# Transmission cost of a half-wave phase shift

A layer that reverses the sign of an extreme-ultraviolet wave also absorbs part of it. The loss is fixed by one ratio of optical constants: a layer that shifts the phase by $\pi$ relative to vacuum in one pass has thickness $\lambda/(2\delta)$ and transmits the fraction $\exp(-2\pi\beta/\delta)$ of the intensity. The derivation below starts from the wave equation, expresses the ratio through atomic scattering factors, and applies the result to a transmission grating.

## Premises and conventions

1. The light is monochromatic, with vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and angular frequency $\omega=ck$. Fields vary in time as $e^{-i\omega t}$.
2. The layer is homogeneous, isotropic, nonmagnetic and linear. It has plane parallel faces a distance $L$ apart, and the light meets it at normal incidence, travelling towards $+z$.
3. The refractive index is written
$$n=1-\delta+i\beta ,\qquad 0<\delta<1,\quad \beta\ge 0 .$$
4. Vacuum lies on both sides. Reflections at the two faces are left out until the section on interfaces, so the wave passes through the layer once.
5. "Transmission" means the ratio of transmitted to incident intensity. The phase shift is taken relative to a wave that crosses the same distance $L$ in vacuum.

## Step 1: the wave inside the layer

Under the premises on the light and the layer, Maxwell's equations reduce to the wave equation for the transverse field $E(z)$:
$$\frac{d^2E}{dz^2}+k^2n^2E=0 .$$
Its solution travelling towards $+z$ is $E(z)=E_0e^{iknz}$, because two derivatives of the exponential give the factor $(ikn)^2=-k^2n^2$. Inserting the index separates three factors:
$$E(L)=E_0\,e^{ikL}\,e^{-ik\delta L}\,e^{-k\beta L}.$$

The first factor is the propagation through the same distance of vacuum. Dividing by it leaves the complex amplitude factor that the layer adds:
$$g(L)=e^{-i\varphi}\,a,\qquad \varphi=k\delta L=\frac{2\pi\delta L}{\lambda},\qquad a=e^{-k\beta L}.$$

With the time factor $e^{-i\omega t}$, the minus sign in front of $\varphi$ means that the wave behind the layer is ahead of the vacuum wave. This follows from $\delta>0$: the phase velocity $c/(1-\delta)$ exceeds $c$. For a shift of half a wave the direction does not matter, since $e^{-i\pi}=e^{+i\pi}=-1$.

## Step 2: the half-wave thickness

Setting $\varphi=\pi$ gives
$$\frac{2\pi\delta L_\pi}{\lambda}=\pi
\quad\Longrightarrow\quad
L_\pi=\frac{\lambda}{2\delta}.$$

This is the smallest thickness that reverses the sign of the field. The other solutions are odd multiples of $L_\pi$, and they absorb more whenever $\beta>0$.

## Step 3: the transmission

Without interface reflections, the waves before and behind the layer both travel in vacuum. Their intensities are therefore proportional to $|E|^2$ with the same constant, and
$$T(L)=|g(L)|^2=a^2=e^{-2k\beta L}=e^{-4\pi\beta L/\lambda}.$$

The thickness can be eliminated in favour of the phase. From $L=\varphi\lambda/(2\pi\delta)$,
$$T(\varphi)=\exp\!\left(-2\varphi\,\frac{\beta}{\delta}\right).$$

Every unit of phase thus costs the same factor in intensity. At $\varphi=\pi$,
$$\boxed{\,L_\pi=\frac{\lambda}{2\delta},\qquad T_\pi=\exp\!\left(-2\pi\,\frac{\beta}{\delta}\right)}$$

The wavelength has cancelled from the exponent, apart from its influence on $\delta$ and $\beta$. A large $\delta$ at fixed $\beta/\delta$ makes the layer thinner but leaves its transmission unchanged.

The relation can also be read as a requirement on the material. To transmit at least a fraction $T_{\min}$ at a half-wave shift, the layer needs
$$\frac{\beta}{\delta}\le\frac{1}{2\pi}\ln\frac{1}{T_{\min}} .$$
For a required transmission of one half the bound is 0.110.

## Step 4: a single element

For a layer of one element, the ratio $\beta/\delta$ can be traced to the response of one atom. A free electron in the field $E$ obeys $m_e\ddot x=-eE$. With the time factor $e^{-i\omega t}$ this gives $x=eE/(m_e\omega^2)$, and hence the dipole moment
$$p_{\rm free}=-ex=-\frac{e^2}{m_e\omega^2}E .$$

The forward scattering factor $f_1-if_2$ is defined as the ratio of the atom's induced dipole moment to this free-electron value:
$$p=-\frac{e^2}{m_e\omega^2}\,(f_1-if_2)\,E .$$
The minus sign before $if_2$ belongs to the chosen time factor: it makes the imaginary part of $p/E$ positive for $f_2>0$, which means absorption.

Let $N$ be the number of atoms per volume, and let each atom respond to the average field. The polarization is then $Np$, and the relative permittivity is
$$n^2=1+\frac{Np}{\varepsilon_0E}=1-\frac{Ne^2}{\varepsilon_0m_e\omega^2}(f_1-if_2).$$

The classical electron radius is $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$. Using it together with $\omega=2\pi c/\lambda$ turns the prefactor into
$$\frac{Ne^2}{\varepsilon_0m_e\omega^2}=\frac{Nr_e\lambda^2}{\pi},\qquad K=\frac{Nr_e\lambda^2}{2\pi}.$$

The prefactor is twice $K$. To first order in $K$, the square root gives $n=1-K(f_1-if_2)$. Comparison with $n=1-\delta+i\beta$ yields
$$\delta=Kf_1,\qquad \beta=Kf_2,\qquad \frac{\beta}{\delta}=\frac{f_2}{f_1}\qquad(f_1>0).$$

The half-wave layer of a single element therefore obeys, to this order,
$$L_\pi=\frac{\pi}{Nr_e\lambda f_1},\qquad
T_\pi=\exp\!\left(-2\pi\,\frac{f_2}{f_1}\right).$$

At fixed wavelength and fixed scattering factors, a lower atomic density calls for a thicker layer, while the transmission stays the same. The reason is that the phase and the absorption both count the atoms along the path.

The first-order step can be checked without expanding the root. Squaring $n=1-\delta+i\beta$ and comparing real and imaginary parts gives $Kf_1=\delta-(\delta^2-\beta^2)/2$ and $Kf_2=\beta(1-\delta)$, so that
$$\frac{f_2}{f_1}=\frac{\beta(1-\delta)}{\delta-(\delta^2-\beta^2)/2}.$$
This expression tends to $\beta/\delta$ when $\delta$ and $\beta$ shrink together at a fixed ratio. The illustration evaluates the difference.

## Step 5: what the loss does to a grating

Consider a transmission grating of period $P$ whose bars and open gaps each fill half the period. Two further premises are used:

- The field directly behind a bar is that behind an unbounded layer of the same thickness.
- The period is large enough compared with $\lambda$ that the cosines of the diffraction angles can be set to 1.

The fraction of the incident power in order $m$ is then $|c_m|^2$, where $c_m$ is the Fourier coefficient of the transmitted amplitude.

Relative to vacuum, the gaps have amplitude 1 and half-wave bars have amplitude $-a$, with $a=\sqrt{T_\pi}=e^{-\pi\beta/\delta}$. Let $u=x/P$, where $x$ now denotes the position across the bars, and place one bar at $-1/4<u<1/4$. Then
$$c_m=-a\int_{-1/4}^{1/4}\cos(2\pi mu)\,du+\int_{1/4}^{3/4}\cos(2\pi mu)\,du .$$
The sine parts vanish because the profile is symmetric about $u=0$. For $m\ne0$ the first integral is $\sin(\pi m/2)/(\pi m)$ and the second is its negative, since the cosine integrates to zero over a full period. Hence
$$c_0=\frac{1-a}{2},\qquad c_m=-(1+a)\,\frac{\sin(\pi m/2)}{\pi m}\quad(m\neq0).$$

The power fractions in the zeroth order and in each first order are
$$\eta_0=\frac{(1-a)^2}{4},\qquad \eta_{\pm1}=\frac{(1+a)^2}{\pi^2}.$$

Absorption has two effects. It lowers the first orders from their lossless value $4/\pi^2$, and it leaves a zeroth order that would cancel for $a=1$. Opaque bars, with $a=0$, give $\eta_{\pm1}=1/\pi^2$.

The power balance confirms the coefficients. The odd orders together carry $2(1+a)^2/\pi^2$ times $\sum 1/m^2$ over odd positive $m$. That sum is $\pi^2/8$, so they carry $(1+a)^2/4$. Adding $\eta_0$ gives $(1+a^2)/2=(1+T_\pi)/2$, which is the average transmission of gaps and bars.

A half-wave shift does not maximize the first order when the bars absorb. For a general phase $\varphi$, the same integrals give
$$\eta_1(\varphi)=\frac{1+e^{-2\kappa\varphi}-2e^{-\kappa\varphi}\cos\varphi}{\pi^2},\qquad \kappa=\frac{\beta}{\delta}.$$
Its slope at the half-wave point is
$$\left.\frac{d\eta_1}{d\varphi}\right|_{\pi}=-\frac{2\kappa a(1+a)}{\pi^2}.$$
This is negative for $\kappa>0$, so a slightly thinner bar sends more power into the first order.

## Step 6: restoring the interfaces

The premise of a single pass can be tested by restoring the reflections. At normal incidence, Fresnel's coefficients are $2/(1+n)$ for entering the layer, $2n/(1+n)$ for leaving it, and $r=(n-1)/(n+1)$ for reflection at either face from inside. With $q=knL$, each additional round trip multiplies the amplitude by $r^2e^{2iq}$. Since $|r|<1$ and $|e^{2iq}|\le1$, the contributions form a convergent geometric series:
$$\tau=\frac{4n\,e^{iq}}{(1+n)^2}\sum_{j=0}^{\infty}\left(r^2e^{2iq}\right)^j
=\frac{4n\,e^{iq}}{(1+n)^2-(1-n)^2e^{2iq}} .$$

The transmission with interfaces is $|\tau|^2$, and the phase relative to vacuum is that of $\tau e^{-ikL}$. Setting $r=0$ and both face transmissions to 1 restores $e^{iq}$, the single-pass result of Step 1.

## Numerical illustration: a niobium grating model at 13.5 nm

Take a model of a niobium transmission grating with a period of 1000 nm and equal bars and gaps. Its bars have the assumed optical constants $\delta$ = 0.07 and $\beta$ = 0.005. The results below belong to this model and are not measured properties of niobium.

The half-wave thickness is $\lambda/(2\delta)$ = 96.4 nm. The ratio $\beta/\delta$ is 0.0714, so the exponent $2\pi\beta/\delta$ is 0.449 and the transmission of a bar is 0.638. The amplitude factor is $a$ = 0.799.

| Quantity | Value in the model |
|---|---|
| Bar thickness $L_\pi$ | 96.4 nm |
| Bar transmission $T_\pi$ | 0.638 |
| Power fraction in each first order | 0.328 |
| Same, for lossless half-wave bars | 0.405 |
| Same, for opaque bars | 0.101 |
| Power fraction in the zeroth order | 0.0101 |
| Power fraction absorbed by the grating | 0.181 |

The first orders leave at the angle $\arcsin(\lambda/P)$ = 0.774 degrees. The cosine of this angle differs from 1 by 9.1 × 10⁻⁵, which is the size of the approximation made for these orders.

With the interfaces restored, the same bar transmits 0.6366 instead of 0.6384, and its phase shift differs from $\pi$ by 0.059 degrees. If the scattering factors are extracted from $n^2$ without the first-order step, $\exp(-2\pi f_2/f_1)$ becomes 0.649, compared with 0.638 from the optical constants.

In this model, reversing the phase costs 36.2 % of the intensity that enters a bar. Each first order nevertheless receives 3.24 times the power that opaque bars would send there.

Which bar thickness sends the most power into each first order? The plot shows this power fraction against the thickness at a wavelength of 13.5 nm and $\delta$ = 0.07, for the model's $\beta$ = 0.005 and for lossless bars with $\beta=0$. Absorption lowers the maximum and moves it from the half-wave thickness of 96.4 nm to 92.5 nm.

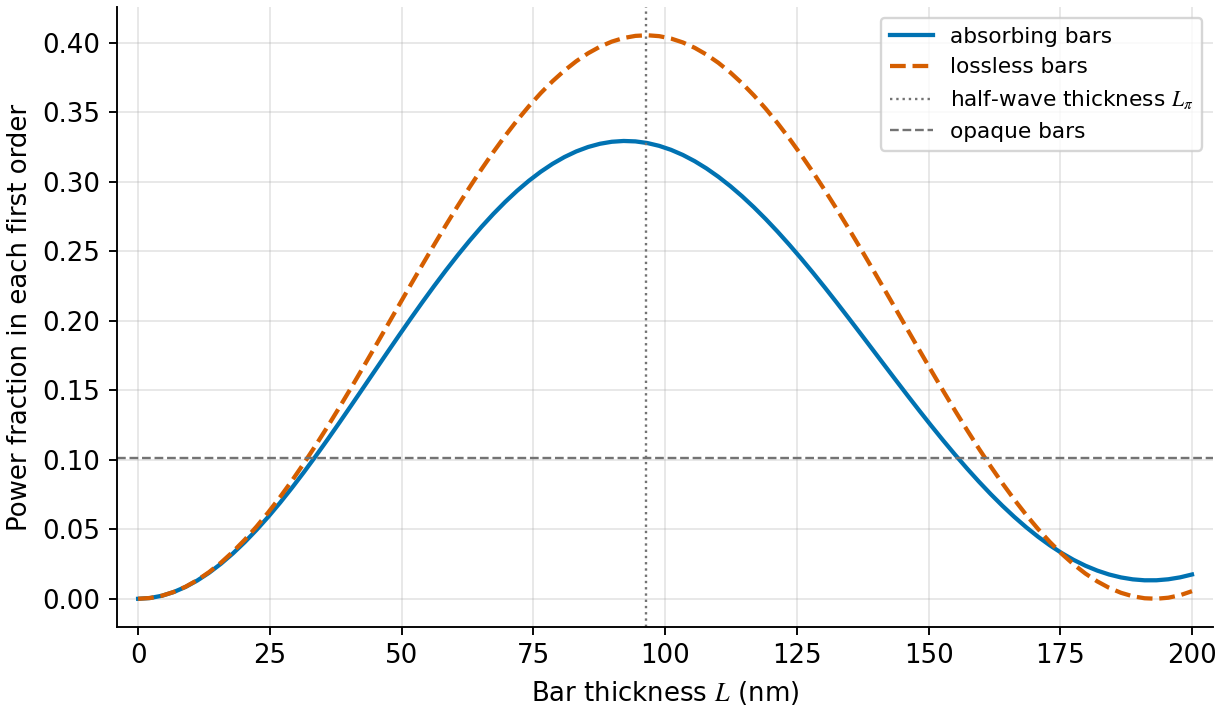

